\section*{Atomic spin-orbit correction to atomisation energies}

A spin-free (scalar) calculation assigns one energy to all states of an atomic $LS$ term. Spin-orbit coupling splits the term into levels of total angular momentum $J$, with energies $E_J$ and degeneracies $2J+1$. To first order in the coupling, the scalar energy is the $(2J+1)$-weighted centre of these levels. The ground level, of energy $E_g$, therefore lies below the scalar energy by
\begin{equation}\label{eq:delta}
\delta=\frac{\sum_J(2J+1)(E_J-E_g)}{\sum_J(2J+1)} .
\end{equation}
For a molecule in a nondegenerate singlet state, the atomisation energy $D$ follows, to the same order, from its scalar value $D_{\mathrm{sc}}$ as
\begin{equation}\label{eq:D}
D=D_{\mathrm{sc}}-\sum_a\delta_a ,
\end{equation}
where $a$ runs over the atoms. For an atom with $n$ electrons in an open $p$ shell and a one-electron spin-orbit constant $\zeta>0$,
\begin{equation}\label{eq:pn}
\delta=\begin{cases}\zeta, & n=1,2,\\ 0, & n=3,\\ \zeta/2, & n=4,5.\end{cases}
\end{equation}

\subsection*{Conventions and a lemma}

The nuclei are clamped. We define $D$ as the electronic energy of the separated atoms in their ground levels minus that of the molecule, with no zero-point energy. Angular momenta are in units of $\hbar$. Lower-case letters refer to one electron and capitals to sums over electrons, with $\mathbf J=\mathbf L+\mathbf S$. The Hamiltonian is
\begin{equation}\label{eq:H}
H=H_{\mathrm{sc}}+V,\qquad V=\sum_i\mathbf h_i\cdot\mathbf s_i .
\end{equation}
Here $H_{\mathrm{sc}}$ contains no spin operators, though it may contain scalar relativistic terms, and $\mathbf h_i$ is a Hermitian operator on the spatial coordinates of electron $i$. In an atom we take $\mathbf h=\xi(r)\,\mathbf l$ with a central function $\xi$. Then $H_{\mathrm{sc}}$ commutes with $\mathbf L$ and with $\mathbf S$, and $H$ commutes with $\mathbf J$. Atomic energies are measured from the scalar energy of the ground term, so the lowering of the ground level is $-E_g$.

The \emph{$p$-shell model} restricts the atom to one configuration: closed shells, and $n$ electrons in three $p$ orbitals with a common normalised radial function $R(r)$. The one-electron coupling is
\begin{equation}\label{eq:ls}
\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+),
\end{equation}
and its diagonal element in the orbital $|m_l,m_s\rangle$ is $m_lm_s$. A closed shell contains each $m_l$ with both spins and so contributes nothing. Within the configuration,
\begin{equation}\label{eq:V}
V=\zeta\sum_{i=1}^{n}\mathbf l_i\cdot\mathbf s_i,\qquad
\zeta=\int_0^\infty\xi(r)R(r)^2r^2\,dr .
\end{equation}
The Pauli principle allows the term $^2P$ for $p^1$ and $p^5$, the terms $^3P$, $^1D$ and $^1S$ for $p^2$ and $p^4$, and the terms $^4S$, $^2D$ and $^2P$ for $p^3$. We take $\zeta>0$, and we take the term of highest spin to be the lowest (Hund's first rule).

\textbf{Lemma.} The expectation value of $V$ vanishes in any spin singlet, and in any atomic state with $L=0$.

To prove it, write $V=\sum_kV_k$ with $V_k=\sum_ih_{ik}s_{ik}$ and $k=x,y,z$. Rotate all spins by $\pi$ about an axis perpendicular to $k$. This reverses every $s_{ik}$ and leaves $h_{ik}$ alone, so $V_k$ changes sign. A singlet is unchanged by the rotation, hence $\langle V_k\rangle=-\langle V_k\rangle=0$. For an atomic state with $L=0$, rotate the spatial coordinates instead: $l_{ik}$ is reversed and the state is unchanged, with the same conclusion.

By the lemma, a nondegenerate singlet molecule has no first-order shift. Each separated atom moves down by its own $-E_g$, so $D$ decreases by the sum of these lowerings. Equation~\eqref{eq:D} thus follows once $-E_g=\delta$ has been shown to first order.

\subsection*{Route 1: projection onto the term}

\paragraph{The effective operator.}
Consider an isolated term of $H_{\mathrm{sc}}$ with quantum numbers $L$ and $S$, and let $P$ project onto its $(2L+1)(2S+1)$ states $|M_L,M_S\rangle$. By degenerate perturbation theory, the first-order energies are the eigenvalues of $PVP$ on these states. Introduce the nine operators
\begin{equation}
T_{kq}=\sum_i\xi(r_i)\,l_{ik}s_{iq},\qquad V=\sum_kT_{kk}.
\end{equation}
They form a vector in the index $k$ under spatial rotations, and a vector in the index $q$ under spin rotations. Within one multiplet, the Wigner--Eckart theorem makes the matrix of a vector operator proportional to that of the angular momentum itself. The term is the product of an orbital and a spin multiplet, on which the two kinds of rotation act independently. Applying the theorem once to each index gives, on the states of the term,
\begin{equation}\label{eq:A}
PT_{kq}P=A\,L_kS_q,\qquad PVP=A\,\mathbf L\cdot\mathbf S ,
\end{equation}
with a single real constant $A$. Since $2\,\mathbf L\cdot\mathbf S=\mathbf J^2-\mathbf L^2-\mathbf S^2$, the eigenvalues are
\begin{equation}\label{eq:EJ}
E_J=\frac A2\bigl[J(J+1)-L(L+1)-S(S+1)\bigr]
\end{equation}
for $J=|L-S|,\dots,L+S$. Subtracting neighbouring values gives the Land\'e interval rule, $E_J-E_{J-1}=AJ$.

\paragraph{The centre of the term.}
The trace of $PVP$ is the same in every basis. In the coupled basis it is the sum of the $E_J$, each counted $2J+1$ times. In the product basis it factorises into orbital and spin traces, which vanish because the eigenvalues of an angular-momentum component are symmetric about zero:
\begin{equation}\label{eq:trace}
\sum_J(2J+1)E_J=A\sum_k(\operatorname{tr}L_k)(\operatorname{tr}S_k)=0 .
\end{equation}
The weighted centre is therefore at zero, which is the scalar energy. Inserting Eq.~\eqref{eq:trace} into the right side of Eq.~\eqref{eq:delta} leaves $\delta=-E_g$, as required. Equation~\eqref{eq:delta} contains energy differences alone, so it can be evaluated from level spacings with any choice of zero.

\paragraph{The constant $A$.}
In the $p$-shell model, a single determinant has $M_L=L$ and $M_S=S$ for the ground term, so that determinant is a state of the term. Equation~\eqref{eq:A} gives it the expectation value $ALS$. The expectation value of a one-electron operator in a determinant is the sum over the occupied orbitals, so Eqs.~\eqref{eq:ls} and \eqref{eq:V} give
\begin{equation}\label{eq:stretch}
ALS=\zeta\sum_{\mathrm{occ}}m_lm_s .
\end{equation}
The table lists the occupied $m_l$ values for each spin and the resulting $A$.

\begin{center}
\begin{tabular}{cccccc}
Shell & Term & Spin up & Spin down & $\sum m_lm_s$ & $A$\\ \hline
$p^1$ & $^2P$ & $1$ & none & $1/2$ & $\zeta$\\
$p^2$ & $^3P$ & $1,0$ & none & $1/2$ & $\zeta/2$\\
$p^3$ & $^4S$ & $1,0,-1$ & none & $0$ & not needed\\
$p^4$ & $^3P$ & $1,0,-1$ & $1$ & $-1/2$ & $-\zeta/2$\\
$p^5$ & $^2P$ & $1,0,-1$ & $1,0$ & $-1/2$ & $-\zeta$
\end{tabular}
\end{center}

For $p^3$, $L=0$ makes $\mathbf L\cdot\mathbf S$ vanish on the term, so $\delta=0$. The other four ground terms have $L=1$ and $A=\pm\zeta/(2S)$, with the plus sign below half filling.

\paragraph{The ground level.}
For $A>0$ the lowest level has the smallest $J$, which is $L-S$ when $L\ge S$. For $A<0$ it has the largest, $J=L+S$. Substitution in Eq.~\eqref{eq:EJ} gives
\begin{equation}\label{eq:low}
\delta=A\,S(L+1)\quad(A>0,\ L\ge S),\qquad
\delta=|A|\,LS\quad(A<0).
\end{equation}
With $L=1$ and $|A|=\zeta/(2S)$ the spin cancels. We obtain $\delta=\zeta$ for $p^1$ and $p^2$, and $\delta=\zeta/2$ for $p^4$ and $p^5$, which completes Eq.~\eqref{eq:pn}.

\paragraph{In terms of level spacings.}
A $^2P$ term has the splitting $w=3\zeta/2$. Its upper level holds four of the six states in $p^1$ and two of the six in $p^5$, so
\begin{equation}\label{eq:doublet}
\delta(p^1)=\tfrac23\,w,\qquad \delta(p^5)=\tfrac13\,w .
\end{equation}
For the triplets, write $x_J=E_J-E_g$. The ground level has $J=0$ in $p^2$ and $J=2$ in $p^4$, so
\begin{equation}\label{eq:triplet}
\delta(p^2)=\frac{3x_1+5x_2}{9},\qquad
\delta(p^4)=\frac{3x_1+x_0}{9}.
\end{equation}
The interval rule gives $x_1=\zeta/2$ and $x_2=3\zeta/2$ for $p^2$, and $x_1=\zeta$ and $x_0=3\zeta/2$ for $p^4$. These spacings return $\zeta$ and $\zeta/2$, respectively.

\subsection*{Route 2: spinor occupations and matrix invariants}

In this route we work in the $p$-shell model, diagonalise $V$ first, and add $H_{\mathrm{sc}}$ afterwards.

\paragraph{One electron.}
The operator in Eq.~\eqref{eq:ls} conserves $m_j=m_l+m_s$. The states $|1,\uparrow\rangle$ and $|{-1},\downarrow\rangle$ are eigenstates with eigenvalue $1/2$. For $m_j=1/2$, in the basis $|0,\uparrow\rangle$, $|1,\downarrow\rangle$, the ladder element $\langle1|l_+|0\rangle=\sqrt2$ gives
\begin{equation}
\mathbf l\cdot\mathbf s=\begin{pmatrix}0&1/\sqrt2\\ 1/\sqrt2&-1/2\end{pmatrix}.
\end{equation}
The characteristic equation $\lambda^2+\lambda/2-1/2=0$ has the roots $1/2$ and $-1$, and the block with $m_j=-1/2$ has the same roots. There are thus four spinors of energy $\zeta/2$, forming $j=3/2$, and two of energy $-\zeta$, forming $j=1/2$.

\paragraph{Electrons and holes.}
A determinant with $N_{3/2}$ electrons in the upper spinors and $N_{1/2}$ in the lower ones is an eigenstate of $V$ with eigenvalue
\begin{equation}\label{eq:occ}
v=\zeta\left(\tfrac12N_{3/2}-N_{1/2}\right).
\end{equation}
The full shell has $v=0$, so a hole contributes minus the energy of the missing electron. It also contributes minus its $m_j$, which leaves the count of $J$ multiplets unchanged. The spectrum of $V$ in $p^{6-n}$ is therefore that of $p^n$ with the sign of $\zeta$ reversed. We treat both together by setting $z=\zeta$ for one or two electrons and $z=-\zeta$ for one or two holes.

\paragraph{One electron or one hole.}
These configurations contain a single term, so $H_{\mathrm{sc}}$ is zero on them, and the levels are
\begin{equation}
E_{1/2}=-z,\qquad E_{3/2}=z/2 .
\end{equation}
Their weighted sum is $2(-z)+4(z/2)=0$, so the centre is the scalar energy. The lowest level is at $-\zeta$ for $p^1$ and at $-\zeta/2$ for $p^5$. Dividing these lowerings by the splitting $3\zeta/2$ gives the fractions $2/3$ and $1/3$.

\paragraph{Two electrons or two holes.}
We find the $J$ values of each occupation by listing the total projections $M$ of its determinants.
\begin{itemize}
\item Both particles in $j=1/2$: there is one determinant, with $M=0$. It has $J=0$ and $v=-2z$.
\item One particle in each set: there are eight determinants, with $M=\pm2$ once each and $M=\pm1,0$ twice each. They form $J=1$ and $J=2$, with $v=-z/2$.
\item Both particles in $j=3/2$: there are six determinants, with $M=\pm2,\pm1$ once each and $M=0$ twice. They form $J=0$ and $J=2$, with $v=z$.
\end{itemize}
The same fifteen states can be classified by $H_{\mathrm{sc}}$. They are $^3P_0$, $^3P_1$ and $^3P_2$ at zero energy, $^1D_2$ at an energy $\Delta_D>0$, and $^1S_0$ at an energy $\Delta_S>0$. Since $H$ conserves $J$ and $M$, it breaks into blocks of dimension two for $J=0$, one for $J=1$ and two for $J=2$.

The $J=1$ state is the same in both classifications, so $E_1=-z/2$. Each of the other blocks contains one triplet and one singlet state. By the lemma, the singlet diagonal element of $V$ is zero, so in the basis (triplet, singlet)
\begin{equation}
V=\begin{pmatrix}u&b\\ b^*&0\end{pmatrix},\qquad
\operatorname{tr}V=u,\qquad \det V=-|b|^2 .
\end{equation}
Trace and determinant are the sum and product of the eigenvalues $v$ listed above. For $J=0$ the eigenvalues are $-2z$ and $z$, giving $u=-z$ and $|b|^2=2z^2$. For $J=2$ they are $-z/2$ and $z$, giving $u=z/2$ and $|b|^2=z^2/2$. We choose the relative phases to make $b$ real and add $H_{\mathrm{sc}}$:
\begin{equation}\label{eq:blocks}
H^{(0)}=\begin{pmatrix}-z&\sqrt2\,z\\ \sqrt2\,z&\Delta_S\end{pmatrix},\qquad
H^{(2)}=\begin{pmatrix}z/2&z/\sqrt2\\ z/\sqrt2&\Delta_D\end{pmatrix}.
\end{equation}
The lower eigenvalues, which join the triplet as $z\to0$, are
\begin{equation}\label{eq:E0}
E_0=\frac{\Delta_S-z}{2}-\sqrt{\frac{(\Delta_S+z)^2}{4}+2z^2}
=-z-\frac{2z^2}{\Delta_S}+O(z^3),
\end{equation}
\begin{equation}\label{eq:E2}
E_2=\frac{\Delta_D+z/2}{2}-\sqrt{\frac{(\Delta_D-z/2)^2}{4}+\frac{z^2}{2}}
=\frac z2-\frac{z^2}{2\Delta_D}+O(z^3).
\end{equation}
To first order the levels $J=0,1,2$ lie at $-z$, $-z/2$ and $z/2$. Their weighted sum is $-z-3z/2+5z/2=0$, so the centre is again the scalar energy and $\delta=-E_g$. For $p^2$ the lowest level is $J=0$, at $-\zeta$. For $p^4$ it is $J=2$, at $-\zeta/2$.

\paragraph{Three electrons.}
The $^4S$ term has the single level $J=3/2$, so Eq.~\eqref{eq:delta} gives $\delta=0$. Its first-order shift is also zero, by the lemma for $L=0$. Equations~\eqref{eq:delta} and \eqref{eq:pn} now hold for all five fillings.

\paragraph{The centre at second order.}
Let $\eta$ be the distance by which the centre of the triplet lies below the scalar energy. Equations~\eqref{eq:E0} and \eqref{eq:E2} give
\begin{equation}\label{eq:eta}
\eta=-\frac{E_0+3E_1+5E_2}{9}
=\frac{z^2}{9}\left(\frac{2}{\Delta_S}+\frac{5}{2\Delta_D}\right)+O(z^3).
\end{equation}
If $\delta$ is evaluated from Eq.~\eqref{eq:delta} with the unexpanded levels, then by its definition
\begin{equation}\label{eq:full}
-E_g=\delta+\eta .
\end{equation}
For $z\neq0$, the lower eigenvalue of each matrix in Eq.~\eqref{eq:blocks} lies below its triplet diagonal element. The triplet diagonal elements, together with $E_1$, have zero weighted sum, so $\eta>0$. In this model the weighted spacings therefore understate the lowering of a $p^2$ or $p^4$ atom, by an amount of second order.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both use the Hamiltonian of Eq.~\eqref{eq:H}, a spherical atom, and a scalar energy that is an eigenvalue of $H_{\mathrm{sc}}$. Both need $\zeta>0$ and Hund's first rule to identify the ground level. Both reach Eq.~\eqref{eq:D} through the lemma, applied to a singlet molecule. If instead the molecular ground state is lowered by $\delta_{\mathrm{mol}}$ at first order, the definition of $D$ adds $+\delta_{\mathrm{mol}}$ to the right side of Eq.~\eqref{eq:D}.

\paragraph{Route 1.}
First-order perturbation theory is assumed from the start: the term is isolated, and its mixing with other terms by $V$ is dropped. Equations~\eqref{eq:A} to \eqref{eq:trace} then rest on rotational symmetry, with no assumption about orbitals or configurations. Equation~\eqref{eq:delta} consequently holds at first order for any $L$ and $S$, and for correlated eigenstates of $H_{\mathrm{sc}}$. The $p$-shell model enters at Eq.~\eqref{eq:stretch}, where a single determinant relates $A$ to $\zeta$. It is needed for Eq.~\eqref{eq:pn}, but not for the weights in Eqs.~\eqref{eq:doublet} and \eqref{eq:triplet}, which follow from the degeneracies and the order of the levels.

\paragraph{Route 2.}
The $p$-shell model is assumed from the start, with the same $\zeta$ for all terms and no mixing with other configurations. For two electrons or holes, the invariants determine $V$ because no block exceeds dimension two and the lemma fixes one diagonal element. Neither the Wigner--Eckart theorem nor the interval rule is used. For these two fillings the ratios $\zeta/\Delta_D$ and $\zeta/\Delta_S$ are arbitrary until the square roots are expanded, where they are taken to be small. The route gives $\eta$ for the atom but no second-order shift for the molecule, so Eq.~\eqref{eq:D} remains a first-order statement.

\subsection*{Worked example: model process gases}

We model CO$_2$ as a nondegenerate singlet that separates into one $p^2$ atom, labelled C, and two $p^4$ atoms, labelled O. Energies are quoted as wavenumbers, $E/hc$. We assume the round values $\zeta_{\mathrm C}=30$~cm$^{-1}$ and $\zeta_{\mathrm O}=150$~cm$^{-1}$, so every number below belongs to the model.

At first order, the $J=1$ and $J=2$ levels of C lie 15 and 45~cm$^{-1}$ above its ground level. The $J=1$ and $J=0$ levels of O lie 150 and 225~cm$^{-1}$ above its ground level. Equation~\eqref{eq:triplet} gives $\delta_{\mathrm C}=30$~cm$^{-1}$ and $\delta_{\mathrm O}=75$~cm$^{-1}$. Hence
\begin{equation}
D_{\mathrm{sc}}-D=\delta_{\mathrm C}+2\delta_{\mathrm O}
=\zeta_{\mathrm C}+\zeta_{\mathrm O}
=180~\mathrm{cm}^{-1},
\end{equation}
which, multiplied by $hcN_A$, is 2.15~kJ/mol.

For Route 2 we also assume $\Delta_D=10000$~cm$^{-1}$ and $\Delta_S=22000$~cm$^{-1}$ for C, and $\Delta_D=16000$~cm$^{-1}$ and $\Delta_S=34000$~cm$^{-1}$ for O. The unexpanded levels give the following values of the quantities in Eq.~\eqref{eq:full}, in cm$^{-1}$.

\begin{center}
\begin{tabular}{cccc}
Atom & $-E_g$ & $\delta$ & $\eta$\\ \hline
C & 30.082 & 30.048 & 0.034\\
O & 75.700 & 75.163 & 0.536
\end{tabular}
\end{center}

For both model atoms, $\eta$ is less than one per cent of the lowering.

The plot below shows $-E_g/\zeta$ and $\delta/\zeta$ from the unexpanded levels of the $p^4$ atom as $\zeta$ is varied, with $\Delta_D=16000$~cm$^{-1}$ and $\Delta_S=34000$~cm$^{-1}$ held fixed. Both tend to the first-order value $1/2$ as $\zeta\to0$, and the lowering rises above it faster than $\delta$ does. The gap between the curves is $\eta/\zeta$, which grows almost linearly with $\zeta$, as Eq.~\eqref{eq:eta} predicts.

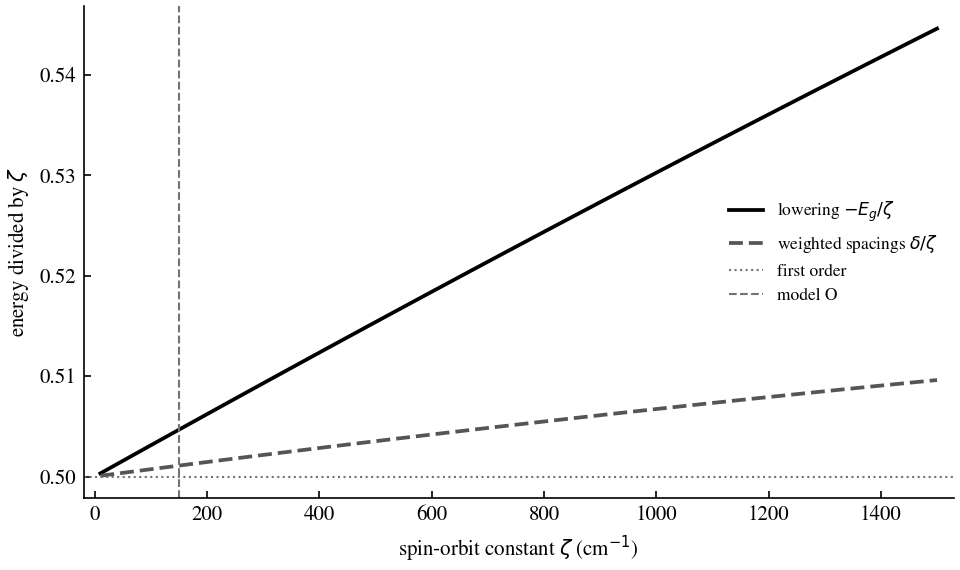

To cover the other fillings, we add the model atoms B ($p^1$), N ($p^3$) and F ($p^5$), with the assumed constants $\zeta_{\mathrm B}=10$~cm$^{-1}$ and $\zeta_{\mathrm F}=270$~cm$^{-1}$. No constant is needed for N, whose $\delta$ is zero. Taking each molecule to be a nondegenerate singlet, Eqs.~\eqref{eq:D} and \eqref{eq:pn} give:

\begin{center}
\begin{tabular}{cccc}
Model gas & $D_{\mathrm{sc}}-D$ & cm$^{-1}$ & kJ/mol\\ \hline
BF$_3$ & $\zeta_{\mathrm B}+3\zeta_{\mathrm F}/2$ & 415 & 4.96\\
CF$_4$ & $\zeta_{\mathrm C}+2\zeta_{\mathrm F}$ & 570 & 6.82\\
NF$_3$ & $3\zeta_{\mathrm F}/2$ & 405 & 4.84
\end{tabular}
\end{center}

No $\delta_a$ is negative, so the contributions to an atomisation energy accumulate. A reaction energy is the sum of the atomisation energies of the reactants minus that of the products, and each atom occurs equally often on both sides. In a reaction among nondegenerate singlet molecules the first-order atomic corrections therefore cancel.